# Reading heat-flow lines in an anisotropic solid

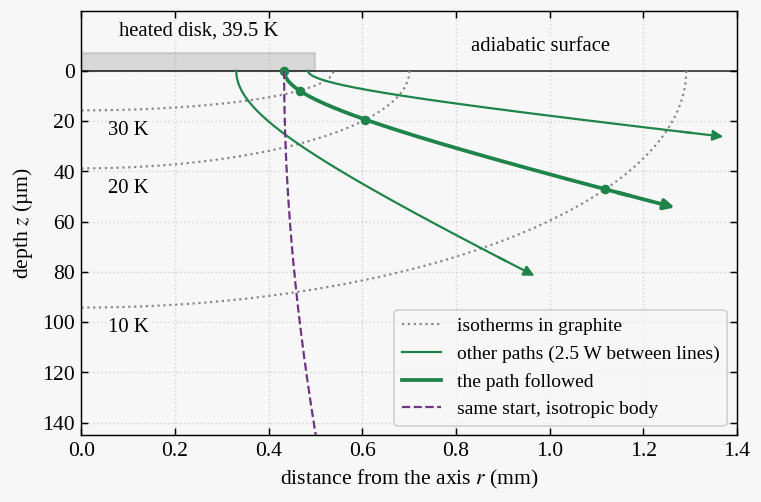

The figure is a vertical half-section through graphite whose layers lie parallel to its surface. A disk at uniform temperature feeds in 10 W. The lines come from the exact steady solution for a deep, wide body with constant conductivities, using rough typical values for annealed pyrolytic graphite: $k_r = 1600$ W/(m K) along the layers and $k_z = 10$ W/(m K) across them. Temperatures are rises above ambient.

We follow a small portion of heat along the thick green line. The line gives the direction of the net energy flux; a single phonon would scatter many times on the way.

**1. Check the scales before judging any angle.**
Depth is in micrometres and radius in millimetres. The frame stretches depth about five times relative to width, so the real path is much flatter than the drawn one.

**2. Find where the heat enters.**
With the axis as the innermost boundary, the three green lines divide the 10 W into four equal parts. Our line is the middle one, so 5 W enters inside its starting circle and 5 W outside.

Read the starting radius, divide by the disk radius of 0.50 mm and square the result. You get about three quarters, the fraction of the disk's area inside that circle. The outer quarter of the area therefore carries as much power as all the rest, and its mean flux density is three times higher. The squaring matters because each gap between lines represents a ring-shaped shell, not a flat strip.

**3. Watch the path turn.**
At the surface the heat sets off straight down: the disk is an isotherm, so there is no lateral gradient along it. At any depth below the disk, temperature also falls outward, and the path turns at once. By the 30 K crossing the heat has gone about 8 µm down but already some 30 µm outward.

**4. Count the temperature drops.**
Each dot after the start marks a crossing with a dotted isotherm. Compare the radial distance from the 30 K dot to the 20 K dot with that from the 20 K dot to the 10 K dot. Both steps cost 10 K, yet the second is more than three times as long. The same power is spreading through a growing cross-section, so a smaller gradient can carry it.

**5. Measure the anisotropy at a crossing.**
Stop at the last dot, on the 10 K isotherm. The flux components are $q_r=-k_r\,\partial T/\partial r$ and $q_z=-k_z\,\partial T/\partial z$, where $T$ is the temperature rise. The path has slope $q_z/q_r$, while the isotherm has slope $-(\partial T/\partial r)/(\partial T/\partial z)$. Multiplying them removes the unknown gradients:

$$\left(\frac{dz}{dr}\right)_{\text{path}}\left(\frac{dz}{dr}\right)_{\text{isotherm}}=-\frac{k_z}{k_r}.$$

Now read both curves between $r = 1.0$ and 1.2 mm. The path descends by about 10 µm, a slope of 0.050. The isotherm rises towards the surface by about 25 µm, a slope of −0.125. Their product is −0.00625, or −1/160, which matches the conductivities. An error of 1 µm in the path's descent alone would change the result by 10 %, so this is a good estimate rather than a precise measurement.

The same slopes give the true angle between the two curves:

$$\arctan 0.050+\arctan 0.125\approx 10^\circ.$$

In an isotropic body it would be 90°. Here the heat almost slides along the isotherm, because even a weak gradient along the layers drives a large flux.

**6. Compare with the isotropic path.**
The purple dashed line shows heat starting from the same point in an isotropic body. Its crossings with the dotted curves carry no temperature information, since those isotherms belong to the graphite.

Its shape is still useful. Stretching every depth in the graphite by $\sqrt{k_r/k_z}$ turns the problem into an isotropic one and leaves all radii unchanged. The two paths must therefore differ in depth by this one factor at every radius. Test it where the purple line leaves the frame, at $r\approx0.50$ mm and a depth of 145 µm: read the depth of the thick green line at that radius and take the ratio. It should be close to $\sqrt{160}\approx12.6$.

Steps 5 and 6 obtain the anisotropy in different ways. The slope product needs one flow line and one isotherm, and works for any source shape in a section like this one, with the principal conductivities along the plotted axes. The depth ratio needs no isotherm, but it does need the matching isotropic path.